Dear Lena,

When CdTe grows from a Cd beam and a Te$_2$ beam, each element prepares the sites that the other one needs. The growth rate then depends on both beams at every flux ratio, and the seven problems below derive how. The last one turns two growth-time readings into sticking coefficients and a prediction for a new pair of beam settings.

These premises hold throughout, except where Problem 6 replaces the third:

- Every surface site ends in either Cd or Te. A fraction $\theta$ of the sites ends in Cd, and $1-\theta$ in Te.
- A Cd atom is incorporated only on a Te-terminated site, with probability $s_{II}$ when it meets one. The site then ends in Cd.
- A Te atom is incorporated only on a Cd-terminated site, with probability $s_{VI}$ when it meets one. The site then ends in Te. The two atoms of a Te$_2$ molecule go to different sites.
- An atom that is not incorporated leaves the surface. An incorporated atom stays.
- The beams are uniform, and the sticking coefficients depend neither on the fluxes nor on neighbouring sites.

## Problem 1: Counting atoms and sites

**Problem.** The Cd beam delivers $J_{II}$ atoms and the Te$_2$ beam $G$ molecules per area and time. Define the effective atomic fluxes. For an ideal zinc-blende (001) surface with cubic lattice parameter $L$, find the site density $N$ and the link between the rate $R$, in CdTe formula units per area and time, and the growth velocity $v$.

**Solution.** Each Te$_2$ molecule carries two atoms, so the atomic flux of tellurium is $J_{VI}=2G$. The effective fluxes are

$$a=s_{II}J_{II},\qquad b=s_{VI}J_{VI}=2s_{VI}G .$$

They are the incorporation rates per area that each beam would have if every site were ready for it.

The cubic cell holds four Cd and four Te atoms. Along [001] it contains two Cd planes and two Te planes in alternation, so each plane has two atoms per area $L^2$:

$$N=\frac{2}{L^2}.$$

One Cd plane and one Te plane form a bilayer of thickness $L/2$. A bilayer contains $N$ formula units per area, so its growth takes the time $\tau=N/R$. The velocity is

$$v=\frac{L/2}{\tau}=\frac{RL}{2N}=\frac{RL^3}{4}.$$

This agrees with the volume $L^3/4$ per formula unit.

## Problem 2: The steady state

**Problem.** Write the balance for the Cd-terminated sites and find the steady $\theta$ and $R$.

**Solution.** Cadmium meets a suitable site with probability $1-\theta$, so it is incorporated at the rate $a(1-\theta)$ per area. Each such event creates a Cd-terminated site. Tellurium is incorporated at the rate $b\theta$, and each of its events removes a Cd-terminated site. Therefore

$$N\frac{d\theta}{dt}=a(1-\theta)-b\theta .$$

Both terms are linear in $\theta$, so the balance needs no assumption about how the two kinds of site are arranged on the surface. In the steady state the right-hand side vanishes:

$$\theta_\infty=\frac{a}{a+b}.$$

The two elements then enter at the same rate, which is the rate of compound formation:

$$R=a(1-\theta_\infty)=b\,\theta_\infty=\frac{ab}{a+b}.$$

This is the harmonic flux law. Its reciprocal is a sum,

$$\frac1R=\frac1a+\frac1b ,$$

and $R$ is half the harmonic mean of $a$ and $b$.

## Problem 3: The same law from one site

**Problem.** Let the arrivals in each beam be random and independent in time. Follow a single site and derive the bilayer time from its waiting times.

**Solution.** While the site ends in Te, it waits for cadmium. The effective flux $a$ is shared among $N$ sites per area, so a successful Cd arrival occurs at the rate $a/N$. The waiting time has the probability density $(a/N)\,e^{-at/N}$, and its mean is

$$\tau_{II}=\int_0^\infty t\,\frac aN\,e^{-at/N}\,dt=\frac Na .$$

The site then ends in Cd and waits for tellurium. The same integral with $b$ in place of $a$ gives $\tau_{VI}=N/b$.

One full cycle adds one Cd and one Te atom to the site. The two waits follow each other, so their means add:

$$\tau=\tau_{II}+\tau_{VI}=\frac Na+\frac Nb=\frac NR .$$

The sum of reciprocals in the flux law is thus a sum of two successive waits. The site ends in Cd during the wait for tellurium, so the Cd-terminated fraction is the share of that wait in the cycle:

$$\theta_\infty=\frac{\tau_{VI}}{\tau_{II}+\tau_{VI}}=\frac{a}{a+b}.$$

A surface rich in Cd termination is one that spends most of its time waiting for Te.

## Problem 4: Opening the shutters, and the film's composition

**Problem.** Both shutters open at $t=0$ on a surface with Cd-terminated fraction $\theta_0$. Find $\theta(t)$ and the amounts of Cd and Te incorporated per area. Show what unequal fluxes do to the composition of a thick film.

**Solution.** The balance of Problem 2 can be written as

$$\frac{d\theta}{dt}=-k(\theta-\theta_\infty),\qquad k=\frac{a+b}{N},$$

with the solution

$$\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-kt}.$$

The termination approaches its steady value with the time constant $1/k=N/(a+b)$, from any starting surface.

The incorporated amounts follow by integrating $a(1-\theta)$ and $b\theta$. With $a/k=N\theta_\infty$ and $b/k=N(1-\theta_\infty)$,

$$C_{II}(t)=Rt+N\theta_\infty(\theta_\infty-\theta_0)\left(1-e^{-kt}\right),$$

$$C_{VI}(t)=Rt-N(1-\theta_\infty)(\theta_\infty-\theta_0)\left(1-e^{-kt}\right).$$

Their difference is

$$C_{II}-C_{VI}=N(\theta_\infty-\theta_0)\left(1-e^{-kt}\right)=N\left[\theta(t)-\theta_0\right].$$

Both fractions lie between 0 and 1, so the surplus of one element never exceeds $N$, the content of one atomic plane. The amounts themselves grow as $Rt$. Hence $C_{II}/C_{VI}\to1$ for any positive $a$ and $b$. Under the stated premises, an unequal flux ratio changes the termination of the surface and the growth rate, while the composition of a thick film tends to one Cd per Te.

## Problem 5: Which beam controls the rate

**Problem.** Find how $R$ responds to small changes of each effective flux. Compare $R$ with the smaller of the two, and find the best division of a fixed sum $a+b$.

**Solution.** From $\ln R=\ln a+\ln b-\ln(a+b)$,

$$\frac{\partial\ln R}{\partial\ln a}=\frac{b}{a+b}=1-\theta_\infty,\qquad
\frac{\partial\ln R}{\partial\ln b}=\frac{a}{a+b}=\theta_\infty .$$

For small fractional changes this means

$$\frac{\delta R}{R}=(1-\theta_\infty)\frac{\delta a}{a}+\theta_\infty\frac{\delta b}{b}.$$

The surface termination is therefore also the sensitivity. On a mostly Cd-terminated surface the rate responds more strongly to the tellurium beam. The two weights add to one, so raising both fluxes by the same factor raises $R$ by that factor.

Now call the smaller effective flux $m$ and the larger one $M$. Then

$$R=m\,\frac{M}{m+M},\qquad \frac12\le\frac{M}{m+M}<1 .$$

The rate stays below the smaller flux and approaches it as $M/m\to\infty$. With equal effective fluxes it is half of either, because each beam then finds half of the sites blocked.

The growth rate $R$, in units of a fixed $b$, is plotted below against the flux ratio $a/b$, together with the smaller of the two effective fluxes in the same units. The harmonic law bends over gradually, without the kink that the smaller flux has at $a=b$, and the gap between the two curves is widest there.

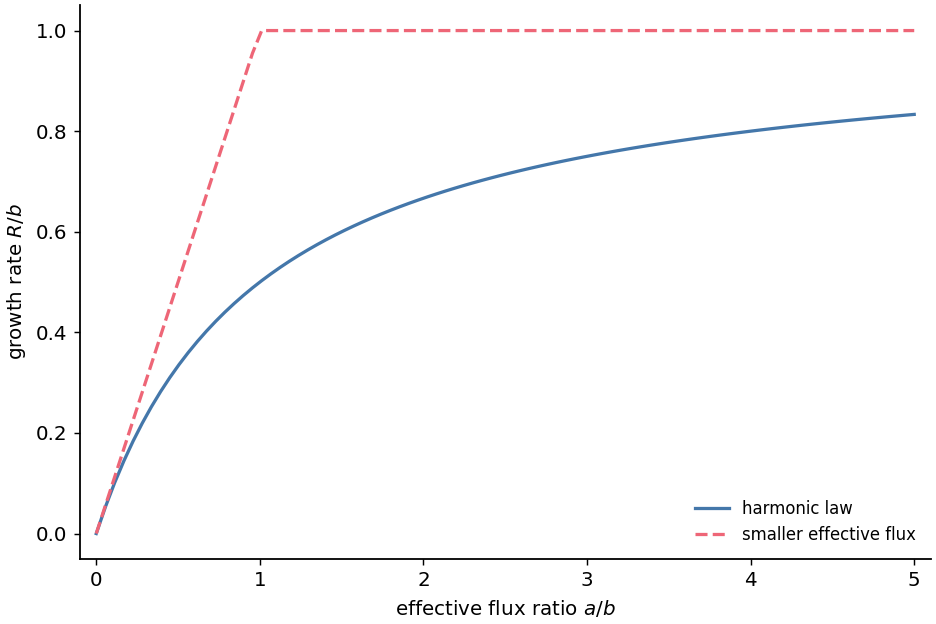

For a fixed sum $S=a+b$, write $a=xS$. Then $R=x(1-x)S$, which is largest at $x=\tfrac12$, with the value $S/4$. This point has $a=b$ and $\theta_\infty=\tfrac12$.

## Problem 6: If the dimer needs two sites at once

**Problem.** Replace the third premise. Let a Te$_2$ molecule be incorporated only as a whole, on two neighbouring Cd-terminated sites, with probability $s_{VI}$ when it meets such a pair. Let the terminations of neighbouring sites be uncorrelated. Find the new rate $R_p$ and compare it with the harmonic law.

**Solution.** A pair of neighbouring sites is ready with probability $\theta^2$. Molecules are incorporated at the rate $s_{VI}G\theta^2$, and each brings two atoms and converts two sites. The tellurium rate is therefore $2s_{VI}G\theta^2=b\theta^2$, and the steady balance reads

$$a(1-\theta)=b\theta^2 .$$

Its positive root is

$$\theta_p=\frac{\sqrt{a^2+4ab}-a}{2b},\qquad R_p=a(1-\theta_p)=b\theta_p^2 .$$

To compare the two laws, insert the harmonic value $\theta_\infty$ into $g(\theta)=a(1-\theta)-b\theta^2$. Since $a(1-\theta_\infty)=b\theta_\infty$,

$$g(\theta_\infty)=b\theta_\infty(1-\theta_\infty)>0 .$$

The function $g$ falls with $\theta$ for positive $\theta$, so its root lies above $\theta_\infty$. At equal $a$ and $b$ the pair rule thus gives more Cd termination and a lower rate, $R_p<R$.

A form suited to growth-time data follows from $\theta_p=\sqrt{R_p/b}$. Inserting this into $R_p=a(1-\theta_p)$ and dividing by $aR_p$ gives

$$\frac1{R_p}=\frac1a+\frac1{\sqrt{bR_p}} .$$

Multiplied by $N$, with $\tau=N/R_p$, it becomes

$$\tau=\frac Na+\sqrt{\frac Nb\,\tau}.$$

The second term now contains $\tau$ itself, so the waits for the two elements no longer separate as they did in Problem 3.

## Problem 7: CdTe(001) from Cd and Te$_2$

**Problem.** Take the following invented readings of the mean time per bilayer on CdTe(001), at one substrate temperature:

| Cd flux (atoms cm$^{-2}$ s$^{-1}$) | Te$_2$ flux (molecules cm$^{-2}$ s$^{-1}$) | Bilayer time (s) |
|---|---|---|
| 4 × 10¹⁴ | 3 × 10¹⁴ | 2.4 |
| 8 × 10¹⁴ | 3 × 10¹⁴ | 1.65 |

Use an assumed cubic lattice parameter of 6.5 Å.

(a) Find both sticking coefficients.
(b) Predict the growth at the same temperature with a Cd flux of 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ and a Te$_2$ flux of 2 × 10¹⁴ cm$^{-2}$ s$^{-1}$.
(c) Test two alternative readings of the data: the Te$_2$ flux mistaken for an atomic flux, and the pair rule of Problem 6.
(d) Find the Cd surplus after 60 s of growth under the conditions of (b), starting from a fully Te-terminated surface.

**Solution (a).** The assumed lattice parameter gives the site density $N=2/L^2=$ 4.73 × 10¹⁴ cm$^{-2}$. The bilayer time is

$$\tau=\frac{N}{s_{II}J_{II}}+\frac{N}{2s_{VI}G}.$$

The second term is the same in both readings, so it drops out of their difference. With subscripts 1 and 2 for the two rows,

$$s_{II}=\frac{N\,(1/J_1-1/J_2)}{\tau_1-\tau_2}.$$

This yields $s_{II}=$ 0.789. In the first reading the wait for cadmium is $N/(s_{II}J_1)=$ 1.50 s. The rest of the bilayer time, $\tau_{VI}=$ 0.900 s, is the wait for tellurium. It gives

$$s_{VI}=\frac{N}{2G_1\tau_{VI}},$$

or $s_{VI}=$ 0.877. Both coefficients lie below one, as probabilities must. They inherit the assumed lattice parameter through $N$ and belong to this model with its invented readings.

**Solution (b).** The effective fluxes at the new settings are

- $a=s_{II}J_{II}=$ 3.94 × 10¹⁴ cm$^{-2}$ s$^{-1}$,
- $b=2s_{VI}G=$ 3.51 × 10¹⁴ cm$^{-2}$ s$^{-1}$.

The harmonic law then predicts

- a rate $R=ab/(a+b)=$ 1.86 × 10¹⁴ cm$^{-2}$ s$^{-1}$,
- a Cd-terminated fraction $\theta_\infty=$ 0.529,
- a bilayer time $N/R=$ 2.55 s,
- a growth velocity $RL^3/4=$ 1.27 Å/s, or 0.459 µm per hour,
- a time constant $N/(a+b)=$ 0.635 s for the termination after a change of the beams.

The predicted bilayer time does not depend on the assumed lattice parameter. Each wait scales inversely with its own flux, so

$$\tau_3=\frac{N}{s_{II}J_1}\,\frac{J_1}{J_3}+\tau_{VI}\,\frac{G_1}{G_3},$$

where subscript 3 marks the new settings. Both waits on the right come from the measured times and the flux ratio alone. This makes the bilayer time the quantity to compare with a third run.

More than half of the surface ends in Cd, so by Problem 5 the tellurium beam has the greater influence. A small fractional increase of the Te$_2$ flux raises the rate by 0.529 times that fraction, and the same fractional increase of the Cd flux by 0.471 times. Of the arriving Cd atoms, a fraction $R/J_{II}=$ 0.371 is incorporated.

To have equal Cd and Te termination at this Te$_2$ flux, set $a=b$. The Cd flux must then be lowered to $b/s_{II}=$ 4.44 × 10¹⁴ cm$^{-2}$ s$^{-1}$, and the rate falls to $b/2=$ 1.75 × 10¹⁴ cm$^{-2}$ s$^{-1}$.

**Solution (c).** Suppose first that the Te$_2$ flux is mistaken for an atomic flux. The factor 2 in $J_{VI}=2G$ is then missing, and the same wait for tellurium would require $s_{VI}=$ 1.75. A probability cannot exceed one, so the readings themselves expose the error.

For the pair rule, write $q=\sqrt{N/b}$ for the two runs, which share one Te$_2$ flux. Problem 6 gives $N/s_{II}=J_{II}(\tau-q\sqrt{\tau})$. Equating this expression for the two rows yields

$$q=\frac{J_2\tau_2-J_1\tau_1}{J_2\sqrt{\tau_2}-J_1\sqrt{\tau_1}},\qquad
s_{II}=\frac{N}{J_1\left(\tau_1-q\sqrt{\tau_1}\right)} .$$

The result is $s_{II}=$ 1.15, again above one. With the assumed lattice parameter, the invented readings are compatible with the harmonic law and incompatible with the pair rule.

**Solution (d).** Set $\theta_0=0$ in the formulas of Problem 4. After 60 s the film has taken up 1.127 × 10¹⁶ Cd atoms and 1.102 × 10¹⁶ Te atoms per cm$^2$. The Cd surplus is 2.27 percent of the Te content. It equals $N\theta(t)$, the number of sites per area that changed from Te to Cd termination. Further growth at these settings adds equal amounts of both elements, up to the remaining exponential term, so the relative surplus tends to zero.

Yours,
Henrik